# Which grid errors matter at 0.1 meV?

An electron in a polar crystal lowers its energy by coupling to optical phonons. For a model crystal with one parabolic band, this shift is calculated in second-order perturbation theory as a sum over phonon wavevectors $\mathbf q$. The sum runs over an $N\times N\times N$ grid in the Brillouin zone, with $\mathbf q=0$ left out. The target is the continuous integral over the same zone.

The grid error is

$$\alpha\hbar\omega\left(\frac{\xi}{x}-\frac{4\pi}{x^3}+Y+\frac{\beta}{N^2}\right),\qquad x=\kappa aN,$$

up to much smaller terms. Here $\alpha$ is the coupling strength, $\hbar\omega$ the phonon energy, $a$ the lattice constant and $1/\kappa$ a length set by the electron's recoil. $\xi$ and $\beta$ are constants, and $Y$ decays exponentially with $x$. Panel (a) shows the size of each term.

**You use $N=32$ and want a grid error below 0.1 meV. What is the least you must correct for?**

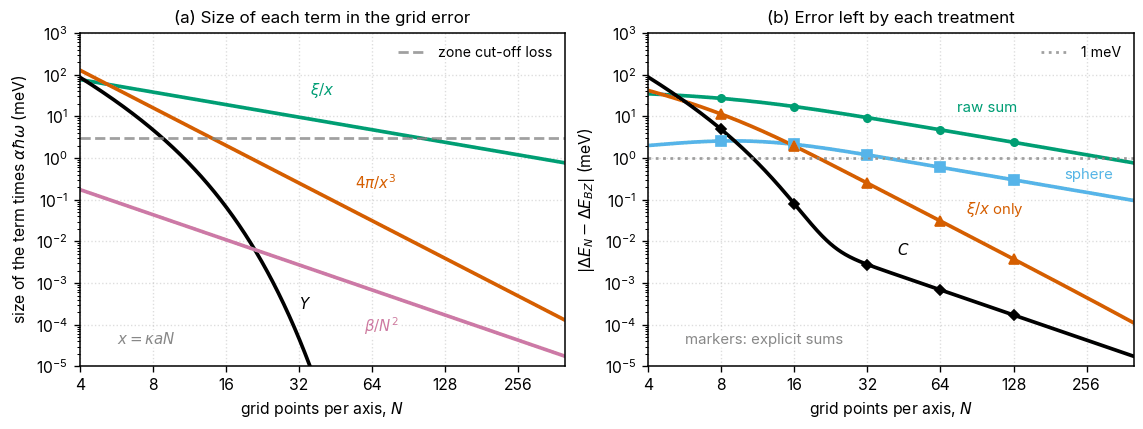

- **Option 1.** $\xi/x$ only
- **Option 2.** $\xi/x$ and $4\pi/x^3$
- **Option 3.** $\xi/x$, $4\pi/x^3$ and $Y$
- **Option 4.** $\xi/x$ and the zone cut-off loss

**Answer: option 2.** In panel (a), go up the line $N=32$. Two of the four sloping curves are still above $10^{-1}$ meV, and these two must go. Panel (b) confirms it: the black curve marked $C$ is the error left when both are removed, and its diamond at $N=32$ lies far below the tolerance.

**Why not option 1?** The orange triangle at $N=32$ in panel (b) shows what remains, and it is above 0.1 meV. Option 1 becomes enough once the orange line in panel (a) drops below $10^{-1}$, at $N$ a little above 40.

**Why not option 3?** It meets the tolerance, but the third correction is wasted: at $N=32$, $Y$ is below $10^{-4}$ meV. On a coarse grid it is needed. At $N=8$ it contributes about 5 meV, and option 3 would be the right choice.

**Why not option 4?** The dashed line, at about 3 meV, is the part of the shift from wavevectors outside the zone. Grid and target both stop at the zone boundary, so this loss is not in the error. Adding it would move the result away from the target.

**The scale to remember.** For 0.1 meV, $Y$ matters below $N\approx15$ and $4\pi/x^3$ up to $N$ just above 40, while $\xi/x$ matters across the whole plot. At $N=400$ it is still about 0.8 meV. Since it falls only as $1/N$, refinement alone would need a grid eight times finer still, with $N$ about 3000. The tolerance concerns the sum only: higher orders in the coupling, not calculated here, may shift the energy by more.